# Will stronger pumping raise the radiative efficiency of this sample?

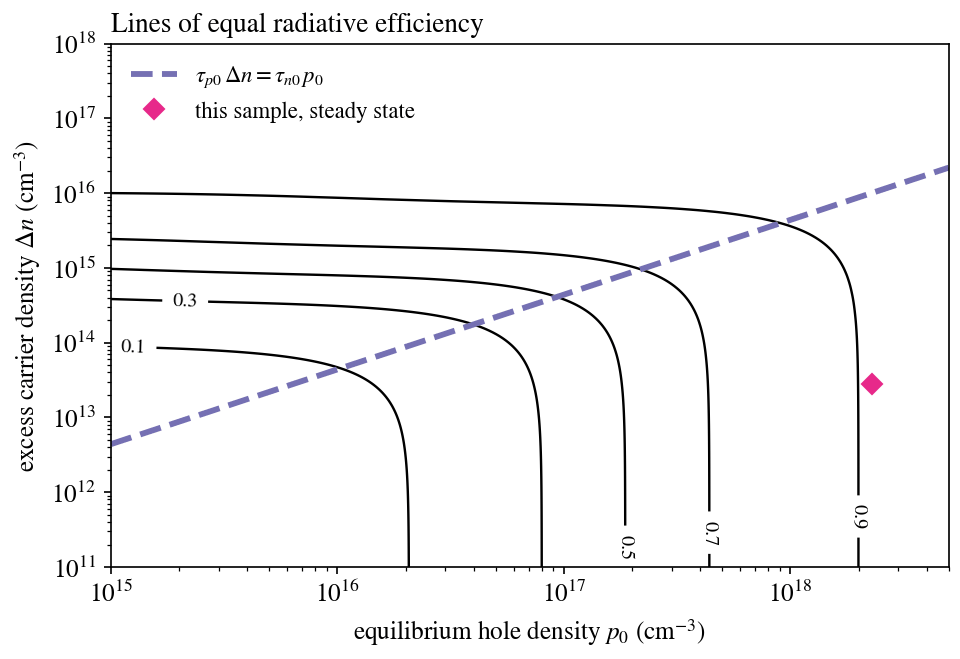

**Question**

My sample is the magenta diamond: p-type, with bands close to those of InP, at 350 K. The map comes from a rate model with one trap level, radiative and Auger recombination, and two surfaces. I can raise the generation rate tenfold. Can I tell from the map whether that is worth doing? And why does the efficiency stop depending on excitation in the lower part?

**Reply**

Not worth doing for efficiency. To see it, go straight up from the diamond to the dashed line and count the decades. The total lifetime stays near 11 ns along that path, so each decade of height costs about a decade of generation rate. Your tenfold increase buys one of them, and you would still be beside the vertical part of the 0.9 line.

The contours are vertical there because of what the traps are doing. At low excitation almost every trap is ready to take an electron: after each capture, a hole arrives quickly and resets it. Each excess electron then has a fixed trapping rate $1/\tau_{n0}$, where $\tau_{n0}$ is the electron capture lifetime. Its radiative rate, $Bp_0$, is fixed too, with $B$ the radiative coefficient. Doubling $\Delta n$ doubles both currents and leaves their ratio alone.

This ends when holes can no longer reset the traps fast enough. With $\tau_{p0}$ the hole capture lifetime, and $\Delta n$ well below $p_0$, the fraction of traps holding an electron is

$$f \approx \frac{\tau_{p0}\Delta n}{\tau_{p0}\Delta n+\tau_{n0}p_0}.$$

On the dashed line, $f=1/2$: half the traps are blocked, and the trapping rate per electron has halved. Above it, the trap current saturates while the radiative current keeps growing.

Notice how early this happens. At $p_0=10^{17}\ \mathrm{cm^{-3}}$ the dashed line sits near $4\times10^{14}\ \mathrm{cm^{-3}}$, so $\Delta n/p_0$ is only about 0.4%. The usual low-injection condition, $\Delta n\ll p_0$, therefore doesn't guarantee an efficiency independent of excitation. This trap captures holes so slowly ($\tau_{p0}/\tau_{n0}\approx 228$) that it starts to clog while the majority density has barely changed.

You can check the mechanism on the map. If traps are the only competitor to radiation, the efficiency $\eta$ obeys

$$\frac{\eta}{1-\eta}\approx B\left(\tau_{n0}p_0+\tau_{p0}\Delta n\right).$$

Along a contour the sum in brackets is constant. At the foot of the contour the first term supplies all of it; on the dashed line the two terms share it equally. So $p_0$ should halve between those two places. Follow the 0.5 line up from its foot to the crossing, and it does.

The same formula shows what else limits your sample. It puts the foot of the 0.9 line at nine times the hole density of the 0.5 foot, because $\eta/(1-\eta)$ rises from 1 to 9. With $B=3.7\times10^{-11}\ \mathrm{cm^3\,s^{-1}}$ and $\tau_{n0}=0.145\ \mathrm{\mu s}$, that is about $1.7\times10^{18}\ \mathrm{cm^{-3}}$. The drawn line stands further right, at about $2.0\times10^{18}\ \mathrm{cm^{-3}}$. The extra doping is needed to make up for Auger loss, which grows as $p_0^2$. At fixed doping and small $\Delta n$, that loss is also a constant rate per electron, so it moves the line sideways without tilting it.

For your decision, the tenfold pump raises $\tau_{p0}\Delta n/(\tau_{n0}p_0)$ from about 0.003 to 0.03. That removes only some 2–3% of the trap loss, and the efficiency gains less than 0.2 percentage points. You will get nearly ten times the light, because you supply ten times the carriers, but almost the same fraction of them will recombine radiatively.

The calculation behind this needed 0.02 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
